# How far a low-momentum series can be trusted

A photon travelling between two charges can briefly turn into an electron–positron pair. This changes the force between the charges and shifts atomic energy levels. The correction is written as a function $\Pi(q^2)$ of the squared momentum $q^2$ that the photon carries, which is negative for the force between static charges. The two-loop part, in which the pair also exchanges or reabsorbs a photon of its own, is hard to calculate at general $q^2$. Its Taylor coefficients at $q^2=0$ are much easier, so a practical calculation often starts with a few of them. The user then has to choose how many terms to keep, and at which momenta to use them.

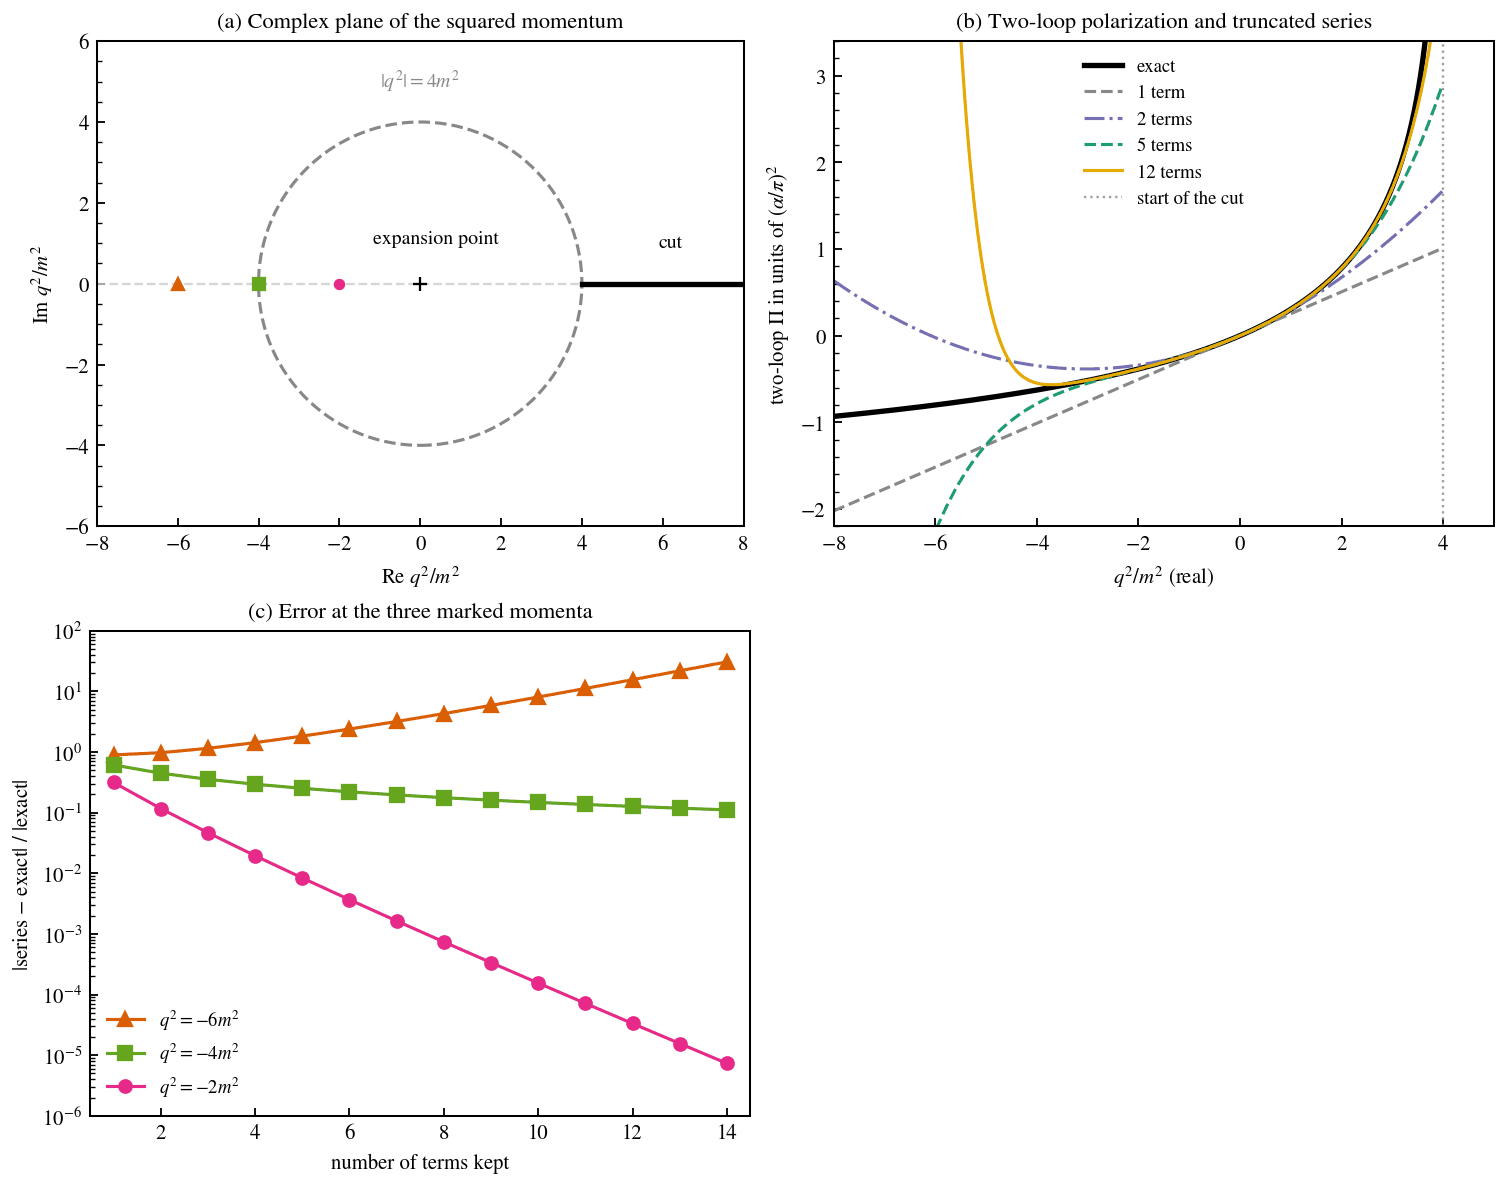

Start with the black curve in panel (b) and follow it left through $q^2=-4m^2$, where $m$ is the electron mass. It is perfectly smooth there. Yet beyond that point the twelve-term series soon does worse than the single straight line. The cause lies on the opposite side of the plane, in panel (a): at $q^2=+4m^2$ a photon has just enough energy to make a real pair, and a cut begins. A Taylor series converges only within the circle that reaches the nearest singularity, and the circle extends equally far in all directions.

## What one more term buys

$\Pi$ is a sum over intermediate states of squared mass $s'\ge 4m^2$. Each contributes a geometric series in $q^2/s'$, and the lightest states converge most slowly. The error after $k$ terms should therefore behave as

$$\left(\frac{|q^2|}{4m^2}\right)^k\times(\text{a slowly falling factor}).$$

Panel (c) lets us measure the slow factor by itself. For the green squares the bracket equals 1, so only the slow factor is left. Between 8 and 14 terms they fall from about 0.18 to 0.11, a factor of 1.6.

Now use this for the other two momenta, over the same six extra terms:

- **Magenta circles:** the bracket is $1/2$, so the error should shrink by $2^6\times1.6\approx100$, or two decades.
- **Orange triangles:** the bracket is $3/2$, so the error should grow by $1.5^6/1.6\approx7$.

Check both against the plotted points. One measured factor serves all three momenta, and it shows what the number of terms can do: inside the circle it buys accuracy at a steady rate, on the circle very slowly, and outside it makes matters worse. For the orange momentum, look for the number of terms that gives the smallest error.

## Moving the centre

The expansion point is a setting too. Centred on the green square instead of the black cross, the series would have its nearest singularity $8m^2$ away. The orange point would then lie only $2m^2$ from the centre, and the bracket would become $1/4$, better than the magenta point enjoys now. The price is that the coefficients must be calculated with momentum flowing through the loops, which is the difficulty that expanding at zero avoids.

## A test in an atom

In the hydrogen-like ion Si$^{13+}$ the electron's typical momentum is about $0.1\,m$, so $q^2\approx-0.01\,m^2$. On panel (a) that is hardly distinguishable from the black cross, and one term ought to be plenty. For a point nucleus, that term lowers the ground state by 0.304 meV. Using the full two-loop function with the same non-relativistic electron density gives only 0.857 of this, about 0.26 meV.

The missing 14% comes from the shape of the wave function. It has a sharp cusp at the nucleus, and a cusp requires a tail of high momenta, some of them far outside the circle. Nor can the second term repair the result. At large momentum $Q=\sqrt{-q^2}$ the density's weight falls as $1/Q^4$. The first term leads to an integral of $Q^2/Q^4$, which converges; the second brings another $Q^2$, and the integral diverges.

So a typical momentum is not enough to justify a series. Before adding terms, check how much weight the problem puts beyond the circle; if that part matters, use the whole function.